# Umklapp of order $n$: Mott criterion and transport power laws

## 1. Premises and conventions

Set $\hbar=k_B=1$. The carriers have charge $e$, and the chain has length $L\to\infty$.

**P1 (commensurability).** Spin-1/2 fermions move on a clean chain of period $b$, with $1/n$ particles per cell. Then $k_F=\pi/(2nb)$; $n=1$ is half filling and $n=2$ is quarter filling.

**P2 (Luttinger liquid).** Without umklapp, charge and spin form decoupled Luttinger liquids. For right and left movers of spin $s$, bosonisation gives, up to Klein factors and a constant phase,

$$\psi^\dagger_{Rs}\psi_{Ls}=\frac{e^{-2ik_Fx}\,e^{2i\phi_s}}{2\pi\alpha},$$

with $\alpha$ the short-distance cutoff. The charge field is $\phi\equiv\phi_\rho=(\phi_\uparrow+\phi_\downarrow)/\sqrt2$, and the smooth part of the particle density is $\delta N=-(\sqrt2/\pi)\,\partial_x\phi$. With $[\phi(x),\Pi(x')]=i\delta(x-x')$,

$$H_0=\frac1{2\pi}\int dx\left[uK(\pi\Pi)^2+\frac uK(\partial_x\phi)^2\right].\tag{1}$$

Here $u$ is the charge velocity and $K\equiv K_\rho$, with $K=1$ for free fermions. The energy cutoff is $W=u/\alpha$. Frequencies and temperatures satisfy $\omega,T\ll W$.

**P3 (weak umklapp).** We keep the umklapp term that contains no spin field. The scaling flow and the transport coefficients are computed to lowest non-vanishing order in its amplitude.

## 2. The umklapp term

Moving one particle from $-k_F$ to $+k_F$ takes momentum $2k_F$. Moving $2n$ particles takes $4nk_F=2\pi/b$, a reciprocal lattice vector, so the lattice allows the process. Take $n$ particles of each spin, with the factors split by distances of order $\alpha$:

$$\prod_s\left(\psi^\dagger_{Rs}\psi_{Ls}\right)^n\propto e^{-4ink_Fx}\,e^{2in(\phi_\uparrow+\phi_\downarrow)}=e^{in\sqrt8\,\phi}.$$

The oscillating factor equals 1 at the lattice points, by P1. Adding the Hermitian conjugate gives

$$H_u=-g\int dx\,\cos\beta\phi,\qquad \beta=n\sqrt8,\qquad g=\frac{yW^2}{u}.\tag{2}$$

A constant shift of $\phi$ absorbs the phase of the amplitude, so $g>0$. The coupling $y$ is dimensionless, and P3 means $y\ll1$.

## 3. Correlator and scaling dimension

$H_0$ is diagonal in bosons $a_q$ of energy $u|q|$:

$$\phi(x,t)=\sum_{q\ne0}\sqrt{\frac{\pi K}{2|q|L}}\;e^{-\alpha|q|/2}\left(a_q\,e^{iqx-iu|q|t}+\text{h.c.}\right).\tag{3}$$

The thermal state of $H_0$ is Gaussian, so

$$C(x,t)\equiv\langle e^{i\beta\phi(x,t)}e^{-i\beta\phi(0,0)}\rangle=e^{-\beta^2G},\qquad G=\langle\phi(0,0)^2-\phi(x,t)\phi(0,0)\rangle .$$

Insert (3), with $s_\pm=t\pm x/u$ and $n_B$ the Bose function:

$$G=\frac K4\sum_\pm\int_0^\infty\frac{dq}{q}\,e^{-\alpha q}\Big[1-e^{-iuqs_\pm}+2n_B(uq)\,(1-\cos uqs_\pm)\Big].$$

The temperature-independent part of the integral is $\ln(1+iWs)$. In the thermal part set $\alpha=0$, since $T\ll W$, and expand $n_B=\sum_{k\ge1}e^{-kuq/T}$. Each term is twice the real part of the first integral with $\alpha$ replaced by $ku/T$. Euler's product for $\sinh$ sums the series:

$$\sum_{k\ge1}\ln\left(1+\frac{T^2s^2}{k^2}\right)=\ln\frac{\sinh\pi Ts}{\pi Ts}.$$

For $|s_\pm|\gg1/W$, therefore,

$$C=f(s_+)f(s_-),\qquad f(s)=\left[\frac{\pi T}{iW\sinh\pi T(s-i0)}\right]^{d},\qquad d=\frac{\beta^2K}{4}=2n^2K.\tag{4}$$

At $T=0$ and $t=0$ this is $C=(\alpha/|x|)^{2d}$. Hence **$\cos(n\sqrt8\,\phi_\rho)$ has scaling dimension $d=2n^2K_\rho$.**

For two exponentials of equal sign, the exponent diverges to $-\infty$ at small $q$, and the average vanishes. It follows that

$$\langle\sin\beta\phi(x,t)\,\sin\beta\phi(0,0)\rangle=\tfrac12\,C(x,t).\tag{5}$$

## 4. Mott criterion and gap

**Flow.** Lower the cutoff from $W$ to $We^{-l}$. By (3), the eliminated modes have variance $\langle\phi_>^2\rangle=(K/2)\int dq/q=Kl/2$. Averaging the cosine over them multiplies it by $e^{-\beta^2\langle\phi_>^2\rangle/2}=e^{-dl}$. Rescaling space and imaginary time to restore the cutoff multiplies the umklapp action by $e^{2l}$ and leaves the Gaussian action unchanged. To first order in $y$, $K$ is thus constant and

$$y(l)=y\,e^{(2-d)l}.\tag{6}$$

For $d>2$ the coupling flows to zero and the Luttinger liquid survives. For $d<2$ it grows. The marginal case $d=2$ is not decided at this order and is excluded below.

For $d<2$, $y(l)$ reaches 1 when the cutoff has dropped to

$$\Delta=W\,y^{1/(2-d)}.\tag{7}$$

This combination is invariant under $W\to We^{-l}$, $y\to y(l)$. A gap is invariant too, and by dimensional analysis it is $W$ times a function of $y$ and $d$. It must therefore equal $\Delta$ times a function of $d$.

**Variational gap.** To see that the growing coupling produces a gap, take as trial state the ground state of oscillators with energies $E_q=\sqrt{\epsilon^2+m^2}$, where $\epsilon=u|q|$ and $m\ll W$. In this state a mode contributes $E_q/4+\epsilon^2/(4E_q)$ to $\langle H_0\rangle$, in place of $\epsilon/2$. The cost per length is

$$\frac1{\pi u}\int_0^\infty d\epsilon\,\frac{(E_q-\epsilon)^2}{4E_q}=\frac{m^2}{8\pi u},$$

by the substitution $\epsilon=m\sinh\theta$. The fluctuations become finite:

$$\langle\phi^2\rangle=\frac K2\int_0^\infty\frac{d\epsilon\;e^{-\epsilon/W}}{\sqrt{\epsilon^2+m^2}}\simeq\frac K2\ln\frac{W}{cm},\qquad c=\frac{e^{\gamma_E}}2,$$

with $\gamma_E$ Euler's constant. Then $\langle\cos\beta\phi\rangle=e^{-\beta^2\langle\phi^2\rangle/2}=(cm/W)^d$, and the energy per length relative to $m=0$ is

$$\delta\mathcal E=\frac{W^2}{u}\left[\frac1{8\pi}\left(\frac mW\right)^2-y\left(\frac{cm}{W}\right)^d\right].$$

For $d>2$ and small $y$, the positive term dominates and the minimum lies at $m=0$. For $d<2$, the negative term dominates at small $m$ for any $y>0$. Setting $\partial_m\delta\mathcal E=0$ gives the variational gap

$$m=\left(4\pi d\,c^{\,d}\right)^{1/(2-d)}\Delta,\tag{8}$$

which has the form that scaling requires.

In this state $\phi$ is pinned at a minimum of the cosine. Adding charge requires a kink between adjacent minima, which costs a finite energy and carries a charge of magnitude $|e|(\sqrt2/\pi)(2\pi/\beta)=|e|/n$. The state is a Mott insulator. For $y\to0$ at fixed $K_\rho$:

$$\boxed{\text{gap for }K_\rho<\frac1{n^2},\qquad \Delta=W\,y^{1/(2-2n^2K_\rho)}}$$

The condition is $K_\rho<1$ at half filling and $K_\rho<1/4$ at quarter filling.

## 5. Current and memory function

The continuity equation and $\partial_t\phi=\pi uK\,\Pi$ give the particle current

$$j=\frac{\sqrt2}{\pi}\,\partial_t\phi=\sqrt2\,uK\,\Pi .$$

The total current $J=\int j\,dx$ commutes with $H_0$. From $i[H_u,\Pi]=-\delta H_u/\delta\phi$ and $\sqrt2\,\beta=4n$,

$$F\equiv\dot J=-A\int dx\,\sin\beta\phi,\qquad A=4nuKg.\tag{9}$$

An electric field $E=-\partial_xV$ adds $e\int V\,\delta N\,dx=-e(\sqrt2/\pi)\int E\phi\,dx$ to the Hamiltonian. At $g=0$, a uniform field accelerates the current according to

$$\partial_tj=\mathcal D\,eE,\qquad \mathcal D=\frac{2uK}{\pi}.$$

For time dependence $e^{-i\omega t}$ this means $\sigma=ie^2\mathcal D/\omega$. At $g\neq0$, define the memory function $M$ by

$$\sigma(\omega)=\frac{ie^2\mathcal D}{\omega+M(\omega)},\qquad \gamma(\omega,T)\equiv\operatorname{Im}M .\tag{10}$$

$M$ vanishes at $g=0$ and is even in $g$, because a shift of $\phi$ reverses the sign of $g$. Expanding at fixed $\omega\ne0$ gives, to order $g^2$,

$$\operatorname{Re}\sigma=\frac{e^2\mathcal D\,\gamma}{\omega^2}.\tag{11}$$

For an operator $X$ define $S_X(\omega)=L^{-1}\int dt\,e^{i\omega t}\langle X(t)X(0)\rangle$. The Kubo formula for $\omega\neq0$ reads

$$\operatorname{Re}\sigma=e^2\,\frac{1-e^{-\omega/T}}{2\omega}\,S_J(\omega).$$

Since $F=\dot J$, we have $S_F=\omega^2S_J$. Comparison with (11) yields

$$\gamma=\frac{1-e^{-\omega/T}}{2\omega\,\mathcal D}\,S_F(\omega).\tag{12}$$

$F$ is already of order $g$, so the average in $S_F$ is taken with $H_0$.

## 6. The relaxation rate

Use (4), (5) and (9). With $dx\,dt=(u/2)\,ds_+ds_-$ and $t=(s_++s_-)/2$, the double integral factorises:

$$S_F=\frac{A^2}{2}\,\frac u2\,\big[\tilde f(\omega/2)\big]^2,\qquad \tilde f(\nu)=\int ds\;e^{i\nu s}f(s).$$

The function $f$ is analytic in the strip $-1/T<\operatorname{Im}s<0$. Shift the contour to $s=s'-i/(2T)$, where $i\sinh\pi Ts=\cosh\pi Ts'$ and $e^{i\nu s}=e^{\nu/2T}e^{i\nu s'}$. The substitution $v=e^{2z}$ turns the remaining integral into Euler's beta integral:

$$\int_{-\infty}^\infty\frac{e^{ikz}\,dz}{\cosh^dz}=2^{d-1}\,\frac{\left|\Gamma\!\left(\frac{d+ik}2\right)\right|^2}{\Gamma(d)}.$$

With $z=\pi Ts'$ and $k=\nu/(\pi T)$,

$$\tilde f(\nu)=\frac1W\left(\frac{2\pi T}{W}\right)^{d-1}e^{\nu/2T}\,\frac{\left|\Gamma\!\left(\frac d2+\frac{i\nu}{2\pi T}\right)\right|^2}{\Gamma(d)}.$$

Insert this in (12). The exponentials combine to $2\sinh(\omega/2T)$, and the constants to $A^2u/(4W^2\mathcal D)=\pi d\,y^2W^2$. The result is

$$\gamma(\omega,T)=\pi d\,y^2W^2\left(\frac{2\pi T}{W}\right)^{2d-2}\frac{\sinh(\omega/2T)}{\omega}\;\frac{\left|\Gamma\!\left(\frac d2+\frac{i\omega}{4\pi T}\right)\right|^4}{\Gamma(d)^2}.\tag{13}$$

## 7. The two power laws

**Optical conductivity, $\omega\gg T$.** Stirling's formula gives $|\Gamma(d/2+i\eta)|^2\to2\pi\,\eta^{d-1}e^{-\pi\eta}$ for $\eta\to\infty$. With $\eta=\omega/(4\pi T)$, the exponential cancels the growth of the $\sinh$, and $T$ drops out:

$$\gamma(\omega,0)=\frac{\pi^3d\,y^2W}{\Gamma(d)^2}\left(\frac{\omega}{2W}\right)^{2d-3}.$$

By (11),

$$\boxed{\operatorname{Re}\sigma(\omega)=\frac{\pi^3d\,y^2\,e^2\mathcal D}{4W\,\Gamma(d)^2}\left(\frac{\omega}{2W}\right)^{2d-5}\propto\omega^{4n^2K_\rho-5}}\tag{14}$$

**Resistivity, $\omega\to0$.** The expansion behind (11) holds at fixed $\omega\neq0$. The dc limit needs a further premise, which is not a consequence of (1) and (2).

**P4 (memory-function closure).** The current of the chain has no overlap with a conserved quantity, and $M$ keeps its order-$g^2$ form in (10) down to $\omega=0$.

The reality condition $\sigma(-\omega)=\sigma(\omega)^*$ makes $\operatorname{Re}M$ odd in $\omega$, so $M(0)=i\gamma(0,T)$ at $T>0$. The resistance per length is then $\rho=\gamma(0,T)/(e^2\mathcal D)$. In (13), $\sinh(\omega/2T)/\omega\to1/(2T)$, and

$$\boxed{\rho(T)=\frac{\pi^2d\,y^2W}{e^2\mathcal D}\,\frac{\Gamma(d/2)^4}{\Gamma(d)^2}\left(\frac{2\pi T}{W}\right)^{2d-3}\propto T^{4n^2K_\rho-3}}\tag{15}$$

The exponent changes sign at $K_\rho=3/(4n^2)$. Below this value $\rho$ rises on cooling. For $3/(4n^2)<K_\rho<1/n^2$ it falls on cooling within the range of (15), although the ground state is insulating.

**Range.** Let $\Omega=\max(\omega,T)$. In both limits $\gamma/\Omega$ is proportional to $y_\Omega^2$, where $y_\Omega=y\,(W/\Omega)^{2-d}$ is the running coupling (6) at that scale. P2 and P3 require $\Omega\ll W$ and $y_\Omega\ll1$. For $d<2$, $y_\Omega=(\Delta/\Omega)^{2-d}$, so the second condition bounds $\Omega$ from below. For $d>2$, $y_\Omega<y$ and P3 sets no lower bound.

## 8. Check at $d=1$

The field $\phi'=\beta\phi/2$ has Luttinger parameter $\beta^2K/4=d$. At $d=1$ it describes free spinless fermions, with $\psi_R^\dagger\psi_L=e^{2i\phi'}/(2\pi\alpha)$. They carry charge $e/n$, because $\delta N=-\partial_x\phi'/(n\pi)$. The umklapp term becomes a mass term:

$$H_u=-\mu\int dx\,(\psi_R^\dagger\psi_L+\text{h.c.}),\qquad \mu=\pi\alpha g=\pi yW.$$

The bands are $\pm E_k$ with $E_k=\sqrt{u^2k^2+\mu^2}$. The gap is $2\mu=2\pi\Delta$, linear in $y$ as (7) requires. The variational value (8) is $e^{\gamma_E}$ times this gap.

The electric current is $\pm eu/n$ for right and left movers, so its interband matrix element has modulus $|e|u\mu/(nE_k)$. At $T=0$ and $\omega>2\mu$, the golden rule gives

$$\operatorname{Re}\sigma=\frac\pi\omega\int\frac{dk}{2\pi}\left(\frac{eu\mu}{nE_k}\right)^2\delta(\omega-2E_k)=\frac{e^2}{n^2}\,\frac{2u\mu^2}{\omega^2\sqrt{\omega^2-4\mu^2}}.$$

For $\omega\gg\mu$ this tends to $2\pi^2e^2uy^2W^2/(n^2\omega^3)$. Equation (14) with $d=1$ and $\mathcal D=u/(\pi n^2)$ gives the same expression, prefactor included.

## 9. Illustration: a dimerised chain

As a model for dimerised (TMTTF)$_2$PF$_6$, assume a quarter-filled chain of site spacing $a$ with a weak bond alternation. Assume also $K_\rho$ = 0.4, $W$ = 0.5 eV, $\alpha$ = 0.4 nm and a half-filling umklapp coupling $y$ = 0.001. All results below belong to this model. With $\hbar$ restored, $u=W\alpha/\hbar$ = 3.04 × 10⁵ m/s.

**Which term acts.** Here $k_F=\pi/(4a)$. The uniform chain, $b=a$, allows $n=2$, with dimension 3.2. This exceeds 2, so the term is irrelevant. As a further assumption of the model, its amplitude is set to zero. Dimerisation doubles the period to $b=2a$, with one particle per cell, and allows $n=1$. That term has $d$ = 0.80 and is relevant. In this model the dimerisation opens the Mott gap.

**Gap.** The exponent in (7) is $1/(2-d)$ = 0.833. The scale is $\Delta$ = 1.58 meV, and the variational gap (8) is $m$ = 10.0 meV, or $m/k_B$ = 116 K.

**Resistivity.** The exponent in (15) is $4K_\rho-3$ = −1.4. With $\gamma$ expressed as an energy, $\rho=\gamma/(e^2\mathcal D)$ holds in SI units as written. The last column is the length of chain whose resistance is $h/e^2$.

| $T$ (K) | $k_BT/W$ | $y_\Omega$ | $\gamma(0,T)$ (meV) | $h/(e^2\rho)$ (nm) |
|---|---|---|---|---|
| 300 | 0.052 | 0.035 | 0.340 | 940 |
| 200 | 0.034 | 0.057 | 0.600 | 533 |

Both temperatures lie above $m/k_B$. Cooling from the first to the second raises $\rho$ by a factor of 1.76.

**Optical conductivity.** The exponent in (14) is $4K_\rho-5$ = −3.4. At $T=0$ and $\hbar\omega$ = 50 meV, which lies between $m$ and $W$, the running coupling is $y_\Omega$ = 0.016 and the rate is $\gamma$ = 0.607 meV. The conductivity of one chain is then $\operatorname{Re}\sigma$ = 0.0776 nm $\times\,e^2/h$.

Where does the power law in $T$ give way to the power law in $\omega$? The figure shows the full rate (13) against $\hbar\omega$ at 300 K and 200 K, together with its $T=0$ limit, for $d$ = 0.80, $y$ = 0.001 and $W$ = 0.5 eV. At low frequency each curve levels off at the value $\gamma(0,T)$ that sets the resistivity, higher for the colder chain, and once $\hbar\omega$ exceeds a few $k_BT$ both join the temperature-independent line $\gamma\propto\omega^{2d-3}$ behind (14).

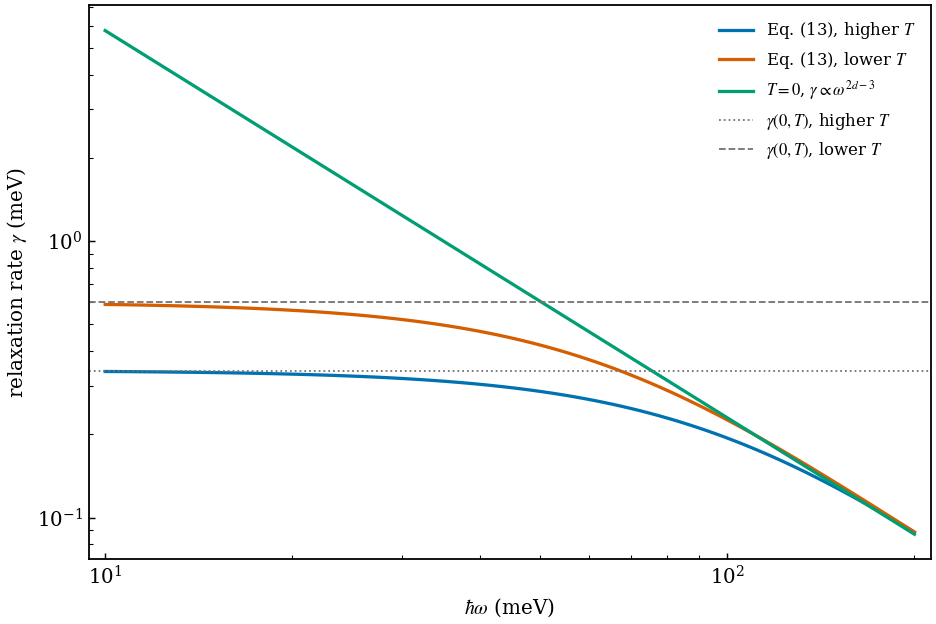

